\section*{Coupled growth of Cu$_3$Sn and Cu$_6$Sn$_5$: problems and solutions}

\textbf{Premises and conventions.} A planar, isothermal joint has the sequence Cu / Cu$_3$Sn / Cu$_6$Sn$_5$ / Sn. The coordinate $y$ runs from Cu to Sn. Layer 1 is Cu$_3$Sn with thickness $x_1$ and Sn atom fraction $N_1$; layer 2 is Cu$_6$Sn$_5$ with thickness $x_2$ and Sn atom fraction $N_2$, where $0<N_1<N_2<1$. The following premises hold throughout.
\begin{itemize}
\item The volume per atom, $\Omega$, is the same in all four phases, and equal numbers of Cu and Sn atoms cross any fixed plane in opposite directions.
\item Cu and Sn are pure, dissolve nothing and are not used up.
\item Each layer has a narrow composition range with fixed end compositions at its interfaces. The Sn stored by composition changes inside a layer is dropped, so the flux is uniform across the layer. In atom counts a layer has the single fraction $N_i$.
\item Interface reactions do not limit growth.
\end{itemize}
With $\tilde D(N)$ the interdiffusion coefficient, the integrated coefficient of layer $i$ is
\begin{equation}
D_i=\int_{N_i^-}^{N_i^+}\tilde D(N)\,dN ,
\end{equation}
where $N_i^-$ and $N_i^+$ are the Sn fractions at the Cu-side and Sn-side faces of the layer. $D_1$ and $D_2$ are positive and constant in time. A dot denotes a time derivative. The abbreviations are
\begin{equation}
\Delta=N_2-N_1,\quad \alpha=\frac{1-N_1}{1-N_2},\quad \beta=\frac{N_2}{N_1},\quad \rho=\frac{D_1}{D_2},\quad r=\frac{x_1}{x_2}.
\end{equation}
Since $N_1<N_2$, both $\alpha$ and $\beta$ exceed 1.

\subsection*{Problem 1. Flux through one layer (2 marks)}
Let $q_i$ be the number of Sn atoms crossing unit area per unit time towards Cu in layer $i$, multiplied by $\Omega$. Express $q_i$ by $D_i$ and $x_i$.

\textbf{Solution.} The Sn concentration is $N/\Omega$. Fick's first law, with the flux counted positive towards Cu, gives
\begin{equation}
q_i=\tilde D(N)\,\frac{dN}{dy}.
\end{equation}
Because $q_i$ is uniform, integration over the layer yields $q_i x_i=\int\tilde D\,dN$, hence
\begin{equation}
q_i=\frac{D_i}{x_i}. \label{flux}
\end{equation}
The quantity $q_i$ has the dimension of a velocity. The form of $\tilde D(N)$ enters through its integral.

\subsection*{Problem 2. Moving interfaces (4 marks)}
The interfaces lie at $a$ (Cu/layer 1), $b$ (layer 1/layer 2) and $c$ (layer 2/Sn). Find their velocities and the growth rates of both layers.

\textbf{Solution.} Take an interface at $s$ with Sn fraction $N_L$ on its left and $N_R$ on its right. When it advances by $ds$, material of fraction $N_R$ becomes material of fraction $N_L$. The change in Sn content equals the inflow from the right minus the outflow to the left:
\begin{equation}
(N_L-N_R)\,\dot s=q_R-q_L .
\end{equation}
The flux vanishes in the pure end members. The three interfaces therefore obey
\begin{equation}
\dot a=-\frac{q_1}{N_1},\qquad
\dot b=-\frac{q_2-q_1}{\Delta},\qquad
\dot c=\frac{q_2}{1-N_2}. \label{speeds}
\end{equation}
With $x_1=b-a$ and $x_2=c-b$,
\begin{align}
\dot x_1&=\frac{q_1}{N_1}-\frac{q_2-q_1}{\Delta}=\frac{\beta q_1-q_2}{\Delta},\\
\dot x_2&=\frac{q_2}{1-N_2}+\frac{q_2-q_1}{\Delta}=\frac{\alpha q_2-q_1}{\Delta}.
\end{align}
The last steps use $1/N_1+1/\Delta=\beta/\Delta$ and $1/(1-N_2)+1/\Delta=\alpha/\Delta$. Inserting \eqref{flux} gives the coupled growth laws
\begin{equation}
\Delta\,\dot x_1=\beta\frac{D_1}{x_1}-\frac{D_2}{x_2},\qquad
\Delta\,\dot x_2=\alpha\frac{D_2}{x_2}-\frac{D_1}{x_1}. \label{growth}
\end{equation}
The negative terms express that each layer is partly consumed by the growth of the other.

\subsection*{Problem 3. Tin held in the layers (3 marks)}
Let $S=N_1x_1+N_2x_2$, the number of Sn atoms in both layers per unit area times $\Omega$. Show that its rate contains no $D_1$ explicitly.

\textbf{Solution.} In $N_1\dot x_1+N_2\dot x_2$ the terms with $D_1$ cancel because $N_1\beta=N_2$. The remainder is
\begin{equation}
\dot S=\frac{N_2\alpha-N_1}{\Delta}\,\frac{D_2}{x_2}.
\end{equation}
The numerator is
\begin{equation}
N_2\alpha-N_1=\frac{N_2(1-N_1)-N_1(1-N_2)}{1-N_2}=\frac{\Delta}{1-N_2},
\end{equation}
so that
\begin{equation}
\dot S=\frac{D_2}{(1-N_2)\,x_2}>0. \label{tin}
\end{equation}
This equals $\dot c$ in \eqref{speeds}: the layers gain the Sn that the receding Sn phase gives up.

\subsection*{Problem 4. The constant ratio (4 marks)}
Find the positive ratio $r$ that stays constant during growth, and show that it is unique.

\textbf{Solution.} Differentiating $r=x_1/x_2$ gives $\dot r=(\dot x_1-r\dot x_2)/x_2$. With \eqref{growth} and $x_1=rx_2$,
\begin{equation}
\dot r=\frac{1}{\Delta x_2^2}\left[\frac{\beta D_1}{r}-D_2-\alpha D_2r+D_1\right]
=-\frac{P(r)}{\Delta\,r\,x_2^2}, \label{rdot}
\end{equation}
where
\begin{equation}
P(r)=D_2\frac{1-N_1}{1-N_2}\,r^2+(D_2-D_1)\,r-D_1\frac{N_2}{N_1}. \label{quadratic}
\end{equation}
A constant ratio requires $P(r)=0$. The product of the two roots is $-\beta\rho/\alpha<0$, so the roots are real and of opposite sign. The one positive root is
\begin{equation}
r_*=\frac{\rho-1+\sqrt{(1-\rho)^2+4\alpha\beta\rho}}{2\alpha}. \label{root}
\end{equation}
It depends on the two compositions and on $D_1/D_2$, and not on either coefficient separately.

\subsection*{Problem 5. Approach to the constant ratio (5 marks)}
Both layers start with positive thickness. Show that $r$ tends to $r_*$, and find how a small deviation decays as $S$ grows.

\textbf{Solution.} The leading coefficient of $P$ is positive, so $P<0$ for $0<r<r_*$ and $P>0$ for $r>r_*$. By \eqref{rdot}, $r$ moves monotonically towards $r_*$ and stays between its initial value and $r_*$. Since $S$ does not decrease and
\begin{equation}
x_2=\frac{S}{N_1r+N_2},\qquad x_1=rx_2,
\end{equation}
neither layer vanishes. From \eqref{tin},
\begin{equation}
\frac{d(S^2)}{dt}=\frac{2D_2(N_1r+N_2)}{1-N_2}>\frac{2D_2N_2}{1-N_2},
\end{equation}
so $S$ grows without bound. Dividing \eqref{rdot} by $\dot S/S$ removes the time:
\begin{equation}
\frac{dr}{d\ln S}=-\frac{(1-N_2)(N_1r+N_2)}{\Delta\,r}\,\frac{P(r)}{D_2}. \label{flow}
\end{equation}
Being monotonic and bounded, $r$ has a limit. If that limit differed from $r_*$, the right side of \eqref{flow} would tend to a non-zero constant, and $r$ would change without bound as $\ln S\to\infty$. This contradicts the bound, so $r\to r_*$.

Linearising \eqref{flow} about $r_*$ with $P'(r_*)/D_2=2\alpha r_*+1-\rho$ gives, for a small deviation,
\begin{equation}
r-r_*\propto S^{-m},\qquad
m=\frac{(1-N_2)(N_1r_*+N_2)(2\alpha r_*+1-\rho)}{\Delta\,r_*}. \label{exponent}
\end{equation}
By \eqref{root} the last bracket in the numerator is the positive square root of the discriminant, so $m>0$. The deviation falls tenfold when $S$ grows by the factor $10^{1/m}$.

\subsection*{Problem 6. Parabolic growth at constant ratio (3 marks)}
Both layers start from zero thickness and grow at $r=r_*$. Find $x_1(t)$ and $x_2(t)$.

\textbf{Solution.} At constant ratio $\dot S=(N_1r_*+N_2)\dot x_2$. Equation \eqref{tin} becomes
\begin{equation}
x_2\dot x_2=K_2,\qquad K_2=\frac{D_2}{(1-N_2)(N_1r_*+N_2)}. \label{k2}
\end{equation}
Integration from zero thickness gives
\begin{equation}
x_2=\sqrt{2K_2t},\qquad x_1=r_*\sqrt{2K_2t}.
\end{equation}
Both layers thicken. At fixed $D_2$, a smaller $r_*$ makes $K_2$ larger.

\subsection*{Problem 7. Response to a smaller $D_1$ (4 marks)}
$D_1$ is divided by $f>1$ while $D_2$, $N_1$ and $N_2$ are unchanged. Show that $r_*$ falls by a factor between 1 and $f$, and find $r_*/\rho$ as $\rho\to0$.

\textbf{Solution.} Solving $P(r_*)=0$ for $\rho$ gives
\begin{equation}
\rho=r_*\,g(r_*),\qquad g(r)=\frac{\alpha r+1}{r+\beta}. \label{inverse}
\end{equation}
The derivative
\begin{equation}
g'(r)=\frac{\alpha\beta-1}{(r+\beta)^2}
\end{equation}
is positive because $\alpha>1$ and $\beta>1$. Thus $\rho$ increases with $r_*$, and $r_*$ falls when $\rho$ falls. At the same time $g=\rho/r_*$ falls, so $r_*$ decreases by a smaller factor than $\rho$:
\begin{equation}
1<\frac{r_*(\rho)}{r_*(\rho/f)}<f .
\end{equation}
As $\rho\to0$, $r_*\to0$ and $g\to1/\beta$, hence
\begin{equation}
\frac{r_*}{\rho}\to\frac{N_2}{N_1}.
\end{equation}

\subsection*{Problem 8. A nickel-doped solder (7 marks)}
An undoped model joint has an assumed ratio $D_1/D_2=$ 0.5. Ni doping of the solder divides $D_1$ by 100. In the model the doping changes nothing else: $D_2$, the two compositions and $\Omega$ keep their values, and the solder counts as pure Sn. Both joints start without layers and grow at their constant ratios. After a certain ageing time the undoped joint has a total layer thickness of 6000 nm. Find, for both joints, $r_*$, the layer thicknesses at that time, the thickness of Cu consumed, and the factor $10^{1/m}$ for a small deviation from $r_*$.

\textbf{Solution.} The chemical formulas give $N_1=1/4$ and $N_2=5/11$. Therefore
\begin{equation}
\Delta=\frac{9}{44},\qquad \alpha=\frac{11}{8},\qquad \beta=\frac{20}{11},
\end{equation}
and \eqref{quadratic} divided by $D_2$ reads
\begin{equation}
\frac{11}{8}\,r^2+(1-\rho)\,r-\frac{20}{11}\,\rho=0 .
\end{equation}

\emph{Ratios.} The undoped joint has $\rho=$ 0.5 and $r_*=$ 65.1\,\%. The doped joint has $\rho=$ 0.500\,\% and $r_*=$ 0.902\,\%. The ratio falls by a factor of 72.2, which is less than 100, as Problem 7 requires.

\emph{Thicknesses.} In the undoped joint the total thickness is $(1+r_*)x_2$, which fixes $x_2$ and then $x_1$. For equal times, \eqref{k2} gives
\begin{equation}
\frac{x_2^{\mathrm{doped}}}{x_2^{\mathrm{undoped}}}
=\sqrt{\frac{N_1r_*^{\mathrm{undoped}}+N_2}{N_1r_*^{\mathrm{doped}}+N_2}} .
\end{equation}
This factor is 1.163. In the doped joint $x_1=r_*x_2$ follows.

\emph{Copper.} All Cu in the layers comes from the Cu side. With equal atomic volumes the consumed thickness is
\begin{equation}
C=(1-N_1)x_1+(1-N_2)x_2 .
\end{equation}

\emph{Decay of deviations.} Equation \eqref{exponent} supplies $m$ for each joint. The results are:

\begin{center}
\begin{tabular}{lcc}
Quantity & Undoped & Doped\\
\hline
$r_*$ (\%) & 65.1 & 0.902\\
Cu$_3$Sn thickness $x_1$ (nm) & 2367 & 38.1\\
Cu$_6$Sn$_5$ thickness $x_2$ (nm) & 3633 & 4224\\
Total thickness (nm) & 6000 & 4262\\
Cu consumed $C$ (nm) & 3757 & 2333\\
Growth factor $10^{1/m}$ of $S$ & 1.488 & 1.017\\
\end{tabular}
\end{center}

The doping thins Cu$_3$Sn and thickens Cu$_6$Sn$_5$, although $D_2$ is unchanged. The total thickness and the Cu consumption both fall. The thickening of Cu$_6$Sn$_5$ is bounded: however far $D_1$ is lowered from its undoped value, $r_*^{\mathrm{doped}}>0$ keeps the factor below
\begin{equation}
\sqrt{1+\frac{N_1r_*^{\mathrm{undoped}}}{N_2}},
\end{equation}
which is 1.165 here. These values belong to the model joint with the assumed undoped ratio $D_1/D_2$.

The layer thicknesses $x_1$ and $x_2$ after the same ageing time are plotted against the factor $f$ by which doping divides $D_1$, with the undoped ratio $D_1/D_2=$ 0.5 and the undoped total thickness of 6000 nm held fixed. As $f$ grows, Cu$_3$Sn keeps thinning towards zero, whereas Cu$_6$Sn$_5$ thickens and levels off below its bound of 4234 nm.

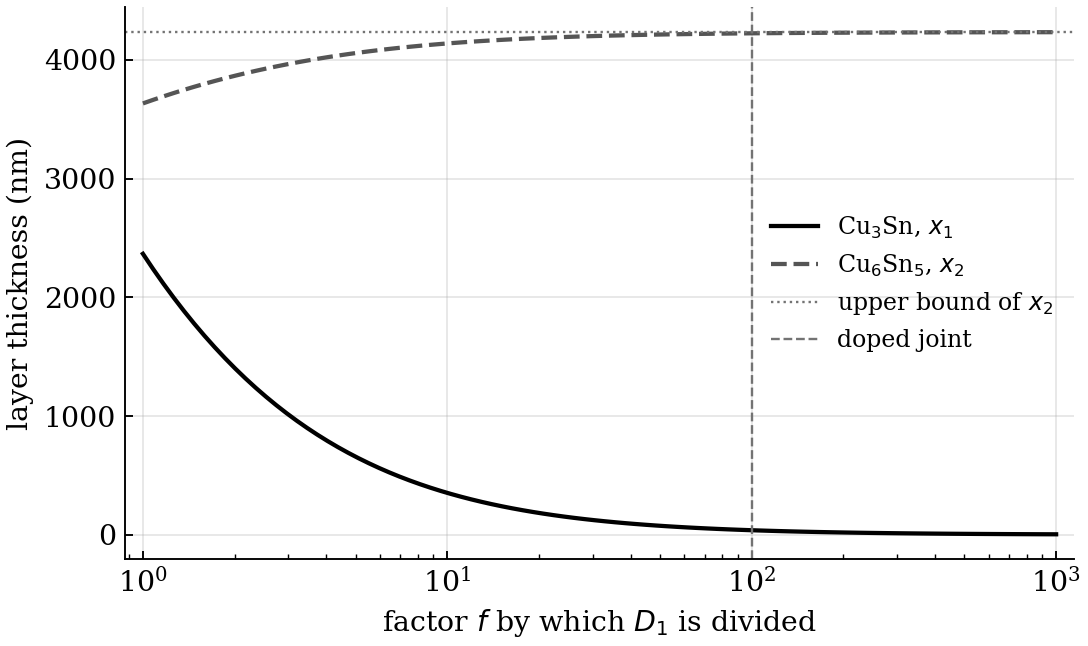

